**Examiner:** This is a model of a junction transistor with a gate on each side and a channel much like gallium arsenide. Here $u$ is the depleted share of the half-channel at the drain, and the current saturates where $f(u)=0$. Newton's method looks for that point. How does it move?

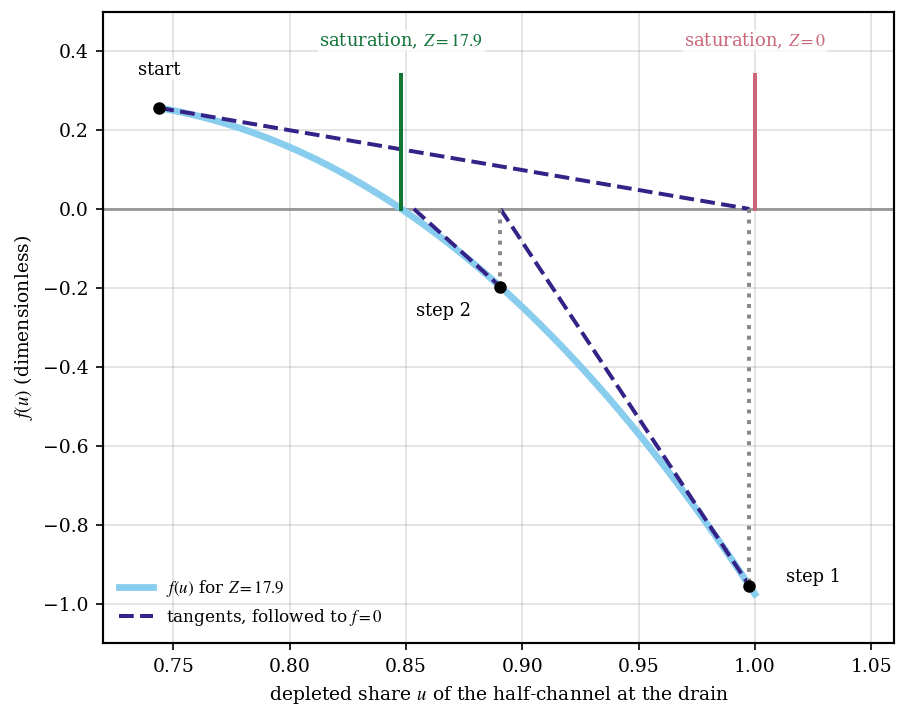

**Student:** It follows the tangent at the current point to the zero line, drops to the curve there, and repeats.

**Examiner:** Did the first step help?

**Student:** No. Step 1 is farther from the green line than the start was. It lands almost on the red one.

**Examiner:** Red marks saturation for constant mobility, $Z=0$. The parameter $Z$ measures how strongly velocity saturation acts. The slope is $f'=-[1+Z(u^2-s^2)]$, where $s$ is the depleted share at the source, and $f(s)=1-s$. We started just above $s$. Why land near red?

**Student:** At $u=s$ the $Z$ term vanishes, so the slope is $-1$. The height is $1-s$, so the tangent reaches zero at $s+(1-s)=1$. The first step hardly knows that the velocity saturates!

**Examiner:** So if I double $Z$?

**Student:** The top dashed line barely moves, but the curve falls faster and the true zero shifts left. The first landing is then an even worse estimate.

**Examiner:** Good. And step 1 is only a number on the way, not a working state of the transistor. What happens after it?

**Student:** It overshot to the right, so the next step overshoots to the left. The iterates close in from alternate sides.

**Examiner:** Follow the dashed line up from step 1. On which side of green does it meet zero?

**Student:** On the right. The tangent from step 2 does too, only just. So they don't alternate.

**Examiner:** What in the curve's shape decides that?

**Student:** It bends downwards, so every tangent lies above it. Where the curve reaches zero, the tangent is still positive, and it has to run farther right. After the first step, the iterates approach from the right only.

**Examiner:** Now choose a better start.

**Student:** $u=0.80$, where the curve is already steeper. I read $f\approx0.16$. With $Z=17.9$ and $s=0.744$, the slope is

$$-[1+17.9\,(0.800^2-0.744^2)]\approx-2.5.$$

The step is $0.16/2.5\approx0.06$, so I land near $0.86$.

**Examiner:** Compare that with the point marked "step 2".

**Student:** Mine is closer to green, after one step instead of two.

**Examiner:** And what does the green line say about the channel itself?

**Student:** The distance from green to red is the share still open at the drain. With velocity saturation, the current stops rising before the channel has closed.

Run time: the run behind this took 0.06 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
